# Margin notes on the charge laws of single and double step chronocoulometry

**The laws under comment.** A planar electrode of area $A$ carries $\Gamma$ moles per area of adsorbed reactant O. The solution holds O at concentration $C^*$ with diffusivity $D$. At $t=0$ the potential steps to where O is reduced at the diffusion limit, and at $t=\tau$ it steps back to where the product R is oxidised at the diffusion limit. $Q_f$ is the reduction charge since $t=0$, and $Q_r$ is the oxidation charge since $t=\tau$. Both count as positive.

$$Q_f=2nFAC^*\sqrt{\frac{Dt}{\pi}}+Q_{dl}+nFA\Gamma \qquad (0<t\le\tau)$$

$$Q_r=2nFAC^*\sqrt{\frac{D}{\pi}}\left[\sqrt\tau+\sqrt{t-\tau}-\sqrt t\right]+Q_{dl}+nFA\Gamma\left[1-\frac2\pi\arcsin\sqrt{\frac{\tau}{t}}\right]\qquad (t>\tau)$$

Premises: semi-infinite linear diffusion; R absent at the start and never adsorbed; adsorbed O reduced at once; double-layer charging fast and equal in size, $Q_{dl}>0$, in both steps.

## "$\sqrt\tau+\sqrt{t-\tau}-\sqrt t$": where is the diffusivity of R?

Let R have diffusivity $D'$. Dissolved O reaches the surface with flux $C^*\sqrt{D/\pi t}$, and R leaves with the same flux. This holds the surface concentration of R at

$$\frac{1}{\sqrt{\pi D'}}\int_0^t \frac{C^*\sqrt{D/\pi u}}{\sqrt{t-u}}\,du=C^*\sqrt{D/D'} .$$

The reversal drops this value to zero, which adds an inward flux $C^*\sqrt{D/D'}\sqrt{D'/\pi(t-\tau)}$. Here $D'$ cancels. The net oxidation flux is $C^*\sqrt{D/\pi}\,[(t-\tau)^{-1/2}-t^{-1/2}]$, and its integral from $\tau$ to $t$ is the diffusive term of $Q_r$.

## "$1-\frac2\pi\arcsin\sqrt{\tau/t}$": why does the layer not come back at once?

The layer is released as R at $t=0$. At $\tau$ it has spread to $\Gamma(\pi D'\tau)^{-1/2}e^{-x^2/4D'\tau}$. After reversal the surface absorbs R, and a molecule at distance $x$ is still uncollected after a time $t-\tau$ with probability $\mathrm{erf}\left(x/\sqrt{4D'(t-\tau)}\right)$. With $s=(t-\tau)/\tau$ and $y=x/\sqrt{4D'\tau}$ the collected fraction is

$$h(s)=1-\frac{2}{\sqrt\pi}\int_0^\infty e^{-y^2}\,\mathrm{erf}\left(\frac{y}{\sqrt s}\right)dy=\frac2\pi\arctan\sqrt s .$$

This equals the arcsine bracket, and $D'$ has cancelled again. Since the diffusion problem for R is linear, the two contributions add.

## How many parameters are there?

The seven quantities $Q/nFA$, $C^*$, $D$, $t$, $\tau$, $\Gamma$ and $Q_{dl}/nFA$ contain three dimensions: amount, length and time. Four groups remain. With $Q_D=2nFAC^*\sqrt{D\tau/\pi}$ take $Q/Q_D$, $s$ and

$$g=\frac{nFA\Gamma}{Q_D}=\frac{\sqrt\pi}{2}\frac{\Gamma}{C^*\sqrt{D\tau}},\qquad b=\frac{Q_{dl}}{Q_D}.$$

Then

$$\frac{Q_f}{Q_D}=\sqrt{\frac t\tau}+g+b,\qquad \frac{Q_r}{Q_D}=\varphi(s)+g\,h(s)+b,\qquad \varphi=1+\sqrt s-\sqrt{1+s}.$$

Large $g$ means short $\tau$, small $D$, or large $\Gamma/C^*$. In the forward step, diffusion matches the layer at $t_\Gamma=\pi\Gamma^2/(4DC^{*2})=g^2\tau$, and it matches the whole intercept at $(g+b)^2\tau$.

## Early and late after reversal

For small $s$,
$$\frac{Q_r-Q_{dl}}{Q_D}=\left(1+\frac{2g}{\pi}\right)\sqrt s-\frac s2+O(s^{3/2}).$$

For large $s$,
$$\frac{Q_r-Q_{dl}}{Q_D}=1+g-\left(\frac12+\frac{2g}{\pi}\right)\frac1{\sqrt s}+O(s^{-3/2}).$$

The late limit returns all of $Q_f(\tau)$. The two leading forms meet at $s_\times=[(1+g)/(1+2g/\pi)]^2$, which runs from 1 at $g\to0$ to $\pi^2/4$ at $g\to\infty$.

The layer and dissolved O contribute equally to $Q_r$ when $g=\varphi/h$. This is $\pi/2$ for $s\to0$, $4-2\sqrt2$ at $s=1$, and 1 for $s\to\infty$.

## "Plot $Q_r$ against $\sqrt\tau+\sqrt{t-\tau}-\sqrt t$": is it a straight line?

It is straight for $\Gamma=0$. Otherwise the slope, divided by the forward slope against $\sqrt t$, is

$$1+g\frac{dh}{d\varphi}=1+\frac{2g}{\pi}\left(1+\sqrt{\frac{s}{1+s}}\right).$$

It rises from $1+2g/\pi$ to $1+4g/\pi$, so the plot is convex. A chord between two points at $s>0$ therefore cuts the axis below $Q_{dl}$, at $Q_{dl}+a_0\,nFA\Gamma$ with $a_0<0$. For the chord from $s=$ 0.1 to $s=1$, $a_0=$ −0.0612. The forward intercept minus this one is $(1-a_0)\,nFA\Gamma$, so it must be divided by 1.06 to give $nFA\Gamma$.

## "$Q_r(2\tau)/Q_f(\tau)=2-\sqrt2$": a test for adsorption?

The value 0.586 belongs to $g=b=0$. With $Q_{dl}$ subtracted from both charges,

$$\rho=\frac{2-\sqrt2+g/2}{1+g}=\frac12+\frac{3/2-\sqrt2}{1+g}.$$

For small $g$ this is $2-\sqrt2-(3/2-\sqrt2)g$; for large $g$ it is $\frac12+(3/2-\sqrt2)/g$, each to first order. The crossover is at $g=1$, where half of the change has occurred.

Without the subtraction,

$$\rho_{tot}=\frac{2-\sqrt2+g/2+b}{1+g+b}.$$

For small $b$ this is $\rho+(1-\rho)b/(1+g)$, and for large $b$ it is $1-(\sqrt2-1+g/2)/b$, again to first order. The layer lowers the ratio and the double layer raises it. They cancel when

$$Q_{dl}=\frac{\sqrt2-1}{2}\,nFA\Gamma .$$

At this charge $\rho_{tot}=2-\sqrt2$ for every $g$, so the raw ratio cannot exclude adsorption.

The raw ratio $\rho_{tot}$ is plotted against $g$, with $Q_{dl}/nFA\Gamma$ held fixed along each curve at zero, half the cancelling value, the cancelling value and twice that value. All curves start near $2-\sqrt2$ at small $g$. As $g$ grows, the ratio falls when the double-layer charge is below the cancelling value, rises when it is above, and stays level when it is equal.

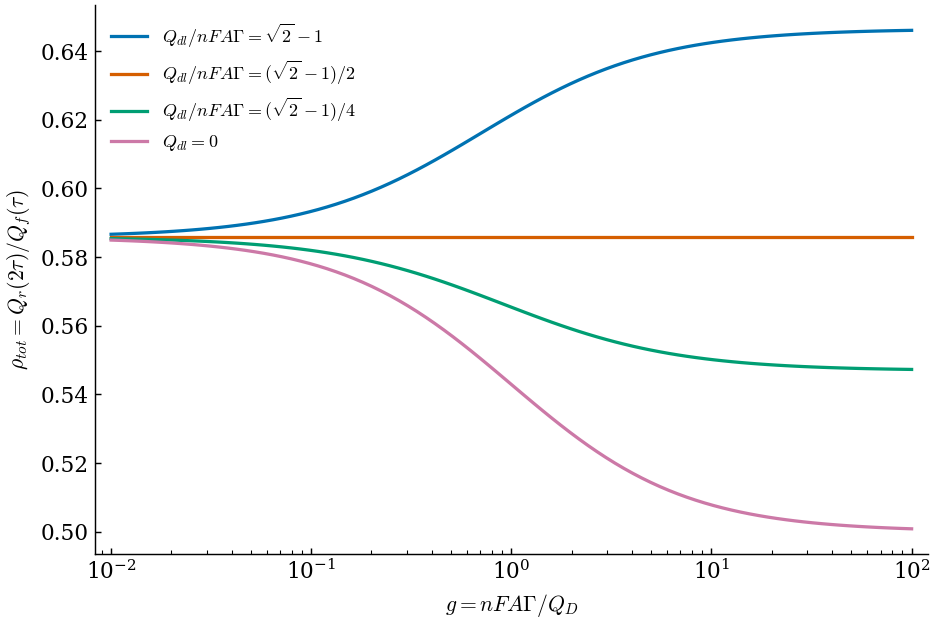

## Does diluting the solution favour the layer?

At fixed $\Gamma$, yes: $g\propto1/C^*$. Suppose instead a Langmuir isotherm, $\Gamma=\Gamma_sKC^*/(1+KC^*)$. Then

$$\frac{\Gamma}{C^*}=\frac{K\Gamma_s}{1+KC^*},\qquad t_\Gamma=\frac{\pi K^2\Gamma_s^2}{4D(1+KC^*)^2}.$$

For $KC^*\ll1$, $\Gamma/C^*=K\Gamma_s(1-KC^*)$; for $KC^*\gg1$, $\Gamma/C^*=(\Gamma_s/C^*)(1-1/KC^*)$, each to first correction. The leading forms meet at $C^*=1/K$. Dilution thus raises $t_\Gamma$ no further than $t_{max}=\pi K^2\Gamma_s^2/4D$, and a step longer than $t_{max}$ has $g<1$ at every concentration.

## Numbers for $\mathrm{Ru(NH_3)_6^{3+}}$ on a thiol-covered gold pad

Take a model gold contact pad with an anionic thiol monolayer that binds $\mathrm{Ru(NH_3)_6^{3+}}$. The reduction to $\mathrm{Ru(NH_3)_6^{2+}}$ has $n=1$, and the product is assumed unbound. Further assumed parameters are $C^*=$ 0.05 mol/m³, $D=$ 6 × 10⁻¹⁰ m²/s, $\Gamma_s=$ 1.5 × 10⁻⁶ mol/m², $K=$ 100 m³/mol and $Q_{dl}/A=$ 20 mC/m². The step lasts $\tau=$ 0.25 s.

- The isotherm gives $\Gamma=$ 1.25 × 10⁻⁶ mol/m², a charge of 121 mC/m². A solution layer 25.0 µm thick holds as much reactant.
- Diffusion supplies $Q_D/A=$ 66.7 mC/m², so $g=$ 1.81 and $b=$ 0.300.
- Diffusion would match the layer at $t_\Gamma=$ 0.818 s and the whole intercept at 1.11 s. Both exceed $\tau$, so the intercept dominates the forward step.
- The concentration crossover is at $1/K=$ 0.0100 mol/m³, and $t_{max}=$ 29.5 s.
- After reversal the early and late forms meet at $s_\times=$ 1.70. Nine tenths of the faradaic charge is back at $s=$ 34.0; the leading late form gives 34.6.

Changing $\tau$ alone moves the model through the regimes:

| $\tau$ (s) | $g$ | $\rho$ | $\rho_{tot}$ |
|---|---|---|---|
| 0.025 | 5.72 | 0.513 | 0.573 |
| 0.25 | 1.81 | 0.531 | 0.576 |
| 2.5 | 0.572 | 0.555 | 0.580 |
| 25 | 0.181 | 0.573 | 0.583 |

The last column has a narrow range because $b/g=Q_{dl}/nFA\Gamma=$ 0.166, which does not depend on $\tau$, is close to the cancelling value $(\sqrt2-1)/2=$ 0.207. For any $\tau$, $\rho_{tot}$ lies between $(\frac12+b/g)/(1+b/g)=$ 0.571 and $2-\sqrt2$. A double-layer charge of 25.0 mC/m² would close this interval and hide the layer from the raw ratio at every step length. The intercept difference, divided by $1-a_0$, would still return $nFA\Gamma$.